\section*{Throughput of a mirror train with random centring errors}

A projection system sends light over $M$ multilayer mirrors in succession. Each mirror reflects a narrow band of wavelengths, and the bands of different mirrors are slightly displaced from one another. This guide derives the mean band-integrated throughput and the bandwidth of the train. At each stop marked \emph{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

Let $\lambda_0$ be the design wavelength and $x=\lambda-\lambda_0$ the detuning. The derivation uses five premises.

\begin{enumerate}
\item Mirror $j$ has the intensity reflectivity
\begin{equation}
R_j(x)=R_0\exp\!\left[-\frac{(x-\delta_j)^2}{2s^2}\right],\qquad j=1,\dots,M,
\end{equation}
with the same peak value $R_0$ and the same rms width $s$ for all mirrors. The width refers to intensity, not to field amplitude.
\item Light meets each mirror once, and no other element removes light. The reflectivities therefore multiply.
\item The incident power per unit wavelength, $S_0$, is constant over the band.
\item The centre errors $\delta_j$ are independent Gaussian variables with mean zero and standard deviation $\sigma$.
\item The Gaussian forms are used on the whole real line, so integrals over $x$ and over $\delta_j$ run from $-\infty$ to $\infty$.
\end{enumerate}

The reflectivity of the train is $R_{\rm tr}(x)=\prod_j R_j(x)$. Its integral
\begin{equation}
B=\int_{-\infty}^{\infty}R_{\rm tr}(x)\,dx
\end{equation}
has the dimension of a wavelength, and the transmitted power is $S_0B$. Because $S_0$ is a constant, $B$ measures the band-integrated throughput. Angle brackets $\langle\cdot\rangle$ denote the average over the centre errors, that is, over many trains built to the same tolerance.

\subsection*{2. One train: the product of displaced peaks}

\paragraph{Predict.} The product of $M$ Gaussians with different centres is to be written as a function of $x$. What shape does it have, and where is its maximum?

Multiplying exponentials adds their exponents:
\begin{equation}
R_{\rm tr}(x)=R_0^M\exp\!\left[-\frac{1}{2s^2}\sum_{j=1}^{M}(x-\delta_j)^2\right].
\end{equation}
Introduce the mean centre error and the sum of squared deviations from it,
\begin{equation}
\bar\delta=\frac1M\sum_{j=1}^{M}\delta_j,\qquad
Q=\sum_{j=1}^{M}(\delta_j-\bar\delta)^2 .
\end{equation}
Write $x-\delta_j=(x-\bar\delta)-(\delta_j-\bar\delta)$ and square:
\begin{equation}
\sum_j(x-\delta_j)^2=M(x-\bar\delta)^2-2(x-\bar\delta)\sum_j(\delta_j-\bar\delta)+Q .
\end{equation}
The middle sum is $M\bar\delta-M\bar\delta=0$. Hence
\begin{equation}
R_{\rm tr}(x)=R_0^M\,e^{-Q/(2s^2)}\exp\!\left[-\frac{M(x-\bar\delta)^2}{2s^2}\right].
\end{equation}
The product is again a Gaussian, with its maximum at $x=\bar\delta$. Comparing its exponent with $-(x-\bar\delta)^2/(2s_{\rm tr}^2)$ gives the rms bandwidth of the train,
\begin{equation}
s_{\rm tr}=\frac{s}{\sqrt M}.
\end{equation}
This width contains no $\delta_j$. Centring errors move the band of a given train and lower it, but leave its width unchanged.

\subsection*{3. Integration over the band}

\paragraph{Predict.} Two quantities describe the errors in the last form of $R_{\rm tr}$: the mean $\bar\delta$ and the spread $Q$. Which of them survives the integration over $x$?

Substitute $y=x-\bar\delta$. The limits stay infinite, so $\bar\delta$ drops out. The Gaussian integral
\begin{equation}
\int_{-\infty}^{\infty}e^{-My^2/(2s^2)}\,dy=s\sqrt{\frac{2\pi}{M}}
\end{equation}
then gives
\begin{equation}
B=B_0\,f,\qquad B_0=R_0^M s\sqrt{\frac{2\pi}{M}},\qquad f=e^{-Q/(2s^2)} .
\end{equation}
For matched mirrors all $\delta_j$ are equal, so $Q=0$ and $f=1$. Thus $B_0$ is the throughput of $M$ matched mirrors, and $f$ is the factor by which mismatch reduces it.

The spread can also be written in terms of pairs. Expanding the squares gives
\begin{equation}
\sum_{i<j}(\delta_i-\delta_j)^2=M\sum_j\delta_j^2-\Big(\sum_j\delta_j\Big)^2=MQ ,
\end{equation}
so that
\begin{equation}
f=\exp\!\left[-\frac{1}{2Ms^2}\sum_{i<j}(\delta_i-\delta_j)^2\right].
\end{equation}
The loss depends on differences between mirrors. An error common to all mirrors shifts the band within a flat spectrum and costs no throughput.

\subsection*{4. Separating the common error from the mismatch}

The average of $f$ requires the distribution of $Q$. The $M$ deviations $\delta_j-\bar\delta$ add up to zero, so they are not independent. A rotation of coordinates removes this difficulty.

\paragraph{Predict.} The vector $(\delta_1,\dots,\delta_M)$ has $M$ independent components. How many independent directions remain once the common shift has been taken out?

Start from the unit vector $(1,1,\dots,1)/\sqrt M$ and complete it to an orthonormal basis by the Gram--Schmidt procedure. Let the basis vectors be the rows of an orthogonal matrix $O$, with the starting vector as first row, and define
\begin{equation}
\eta_k=\sum_{j=1}^{M}O_{kj}\delta_j .
\end{equation}
The first new coordinate is $\eta_1=\sqrt M\,\bar\delta$. An orthogonal matrix preserves the length of a vector, so
\begin{equation}
\sum_{k=1}^{M}\eta_k^2=\sum_{j=1}^{M}\delta_j^2=Q+M\bar\delta^2=Q+\eta_1^2 ,
\end{equation}
where the second equality follows from expanding the definition of $Q$. Therefore
\begin{equation}
Q=\sum_{k=2}^{M}\eta_k^2 .
\end{equation}
There are $M-1$ terms, one for each direction of mismatch.

The joint probability density of the centre errors is
\begin{equation}
p=\frac{1}{(2\pi\sigma^2)^{M/2}}\exp\!\left[-\frac{1}{2\sigma^2}\sum_j\delta_j^2\right]
=\prod_{k=1}^{M}\frac{e^{-\eta_k^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}.
\end{equation}
The volume element is unchanged because $|\det O|=1$. The $\eta_k$ are thus independent Gaussian variables, each with mean zero and standard deviation $\sigma$. In particular, $Q$ is independent of $\bar\delta$.

\subsection*{5. The mean throughput}

\paragraph{Predict.} The factor $f$ is now a product of functions of independent variables. What does this do to its average?

The average of a product of independent factors is the product of their averages. The coordinate $\eta_1$ does not occur in $f$, and its density integrates to one. The other $M-1$ coordinates contribute equal factors:
\begin{equation}
\langle f\rangle=g^{\,M-1},\qquad
g=\int_{-\infty}^{\infty}\frac{d\eta}{\sqrt{2\pi}\,\sigma}
\exp\!\left[-\frac{\eta^2}{2}\left(\frac1{\sigma^2}+\frac1{s^2}\right)\right].
\end{equation}
With $A=1/\sigma^2+1/s^2$, the Gaussian integral equals $\sqrt{2\pi/A}$, and
\begin{equation}
g=\frac{1}{\sigma\sqrt A}=\left(1+\frac{\sigma^2}{s^2}\right)^{-1/2}.
\end{equation}
The mean band-integrated throughput follows:
\begin{equation}
\boxed{\;\langle B\rangle=R_0^M s\sqrt{\frac{2\pi}{M}}\left(1+\frac{\sigma^2}{s^2}\right)^{-(M-1)/2}\;}
\end{equation}
Two limits agree with the premises. For $\sigma\to0$ the mean factor tends to one, since all peaks coincide. For $M=1$ it equals one for every $\sigma$, since a single displaced peak has the same area under a flat spectrum.

\subsection*{6. A second route, and a second width}

The average can also be taken before the integral over $x$. The integrand is non-negative, so Tonelli's theorem permits the exchange of the two operations.

\paragraph{Predict.} Averaging over many trains superposes bands with different centres. Will the averaged spectrum have the width $s/\sqrt M$ of a single train?

At fixed $x$ the reflectivities of different mirrors are independent. One mirror contributes the convolution of two Gaussians. To evaluate it, complete the square in $\delta$ with the same $A$ as before:
\begin{equation}
\frac{(x-\delta)^2}{s^2}+\frac{\delta^2}{\sigma^2}
=A\left(\delta-\frac{x}{As^2}\right)^2+\frac{x^2}{s^2+\sigma^2}.
\end{equation}
The last term results from $1/s^2-1/(As^4)=1/(s^2+\sigma^2)$. Integration over $\delta$ gives
\begin{equation}
\langle R_j(x)\rangle=\frac{R_0\,s}{\sqrt{s^2+\sigma^2}}
\exp\!\left[-\frac{x^2}{2(s^2+\sigma^2)}\right].
\end{equation}
The averaged spectrum of the train is the $M$th power of this expression:
\begin{equation}
\langle R_{\rm tr}(x)\rangle=R_0^M\left(1+\frac{\sigma^2}{s^2}\right)^{-M/2}
\exp\!\left[-\frac{Mx^2}{2(s^2+\sigma^2)}\right].
\end{equation}
Its rms width is
\begin{equation}
s_{\rm av}=\sqrt{\frac{s^2+\sigma^2}{M}} .
\end{equation}
For $\sigma>0$ this exceeds the width $s/\sqrt M$ of each individual train. The difference in variance, $\sigma^2/M$, is the variance of the band centre $\bar\delta$.

Integrating the averaged spectrum over $x$ multiplies its peak height by $\sqrt{2\pi}\,s_{\rm av}$:
\begin{equation}
\langle B\rangle=R_0^M\left(1+\frac{\sigma^2}{s^2}\right)^{-M/2}
s\sqrt{\frac{2\pi}{M}}\left(1+\frac{\sigma^2}{s^2}\right)^{1/2}.
\end{equation}
This is the boxed result. The mean peak height at the design wavelength carries the exponent $-M/2$. The broadening of the averaged spectrum returns one factor $(1+\sigma^2/s^2)^{1/2}$, which leaves $-(M-1)/2$.

\subsection*{7. Scatter between trains and a tolerance}

The mean does not state how much individual trains differ. For that, the second moment of $f$ is needed.

\paragraph{Predict.} The square of $f$ is $e^{-Q/s^2}$. Which replacement in the calculation of $\langle f\rangle$ yields $\langle f^2\rangle$ without a new integral?

Replacing $1/s^2$ by $2/s^2$ turns $f$ into $f^2$ and leaves the distribution of $Q$ untouched. Hence
\begin{equation}
\langle f^2\rangle=\left(1+\frac{2\sigma^2}{s^2}\right)^{-(M-1)/2},
\end{equation}
and the standard deviation of the throughput factor is
\begin{equation}
\Delta f=\left[\left(1+\frac{2\sigma^2}{s^2}\right)^{-(M-1)/2}
-\left(1+\frac{\sigma^2}{s^2}\right)^{-(M-1)}\right]^{1/2}.
\end{equation}

The mean factor can also be prescribed and the tolerance deduced. Let $M\ge2$ and require $\langle f\rangle\ge f_*$ with $0<f_*<1$. Since $\langle f\rangle$ decreases as $\sigma$ grows, the requirement sets an upper limit. Raising $(1+\sigma^2/s^2)^{-(M-1)/2}=f_*$ to the power $-2/(M-1)$ and solving for $\sigma$ gives
\begin{equation}
\sigma_{\max}=s\sqrt{f_*^{-2/(M-1)}-1}.
\end{equation}

\subsection*{8. Numerical illustration: six mirrors at 13.5 nm}

Consider a model of six-mirror Mo/Si projection optics with $M=6$ and $\lambda_0=13.5$ nm. Each mirror has an assumed peak reflectivity $R_0=0.7$ and an assumed rms width $s=0.2$ nm. The multilayer periods have independent Gaussian relative errors $\epsilon_j$ with an assumed standard deviation of 0.4\,\%. The model lets each period error shift the peak by $\delta_j=\lambda_0\epsilon_j$, without changing its height or width. All results below belong to this model.

The rms centre error is $\lambda_0$ times the relative period error:
\begin{equation}
\sigma=0.0540\ \text{nm},\qquad \frac{\sigma^2}{s^2}=0.0729.
\end{equation}

\paragraph{Predict.} Which exponent applies to six mirrors: $-3$ or $-5/2$?

Five directions of mismatch remain, so the exponent is $-5/2$:
\begin{equation}
\langle f\rangle=\left(1+\frac{\sigma^2}{s^2}\right)^{-5/2}=0.839.
\end{equation}
The mean loss from mismatch is 16.1\,\% of the matched throughput. The standard deviation of the factor between trains is $\Delta f=0.0905$.

The integrated reflectivities of the matched train and of the average train are
\begin{equation}
B_0=24.1\ \text{pm},\qquad \langle B\rangle=20.2\ \text{pm}.
\end{equation}
Each train has the rms bandwidth $s/\sqrt6=81.6$ pm. Its centre scatters from train to train with standard deviation $\sigma/\sqrt6=22.0$ pm. The spectrum averaged over trains has the rms width 84.6 pm.

Finally, require a mean factor of at least $f_*=0.95$. The tolerance formula gives
\begin{equation}
\sigma_{\max}=0.0288\ \text{nm},\qquad
\frac{\sigma_{\max}}{\lambda_0}=0.213\,\%.
\end{equation}
The assumed period error exceeds this limit, so the model train needs tighter matching to meet the requirement.

The mean throughput factor falls as the period error grows, and the scatter between trains widens around it. The curves show $\langle f\rangle$ and $\langle f\rangle\pm\Delta f$ against the rms relative period error, with $M=6$, $\lambda_0=13.5$ nm and $s=0.2$ nm held fixed. The mean meets the horizontal line $f_*=0.95$ at the tolerance of 0.213\,%.

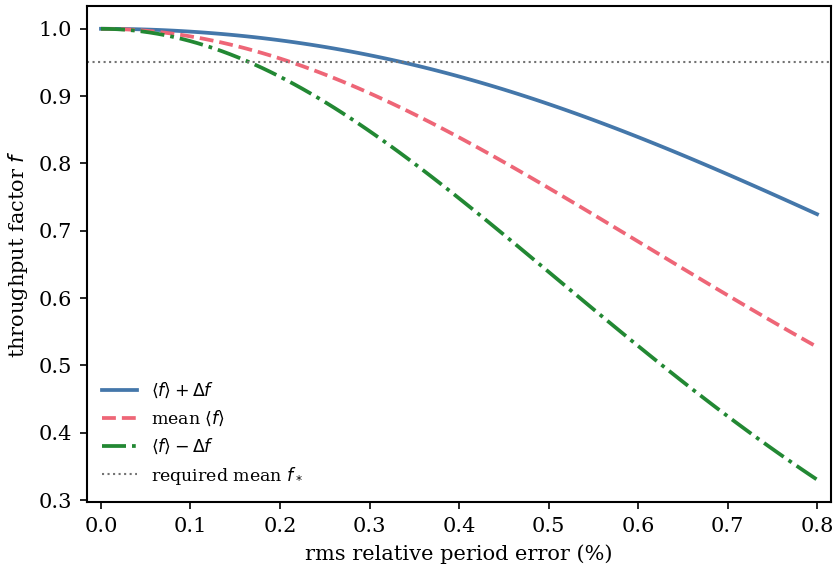

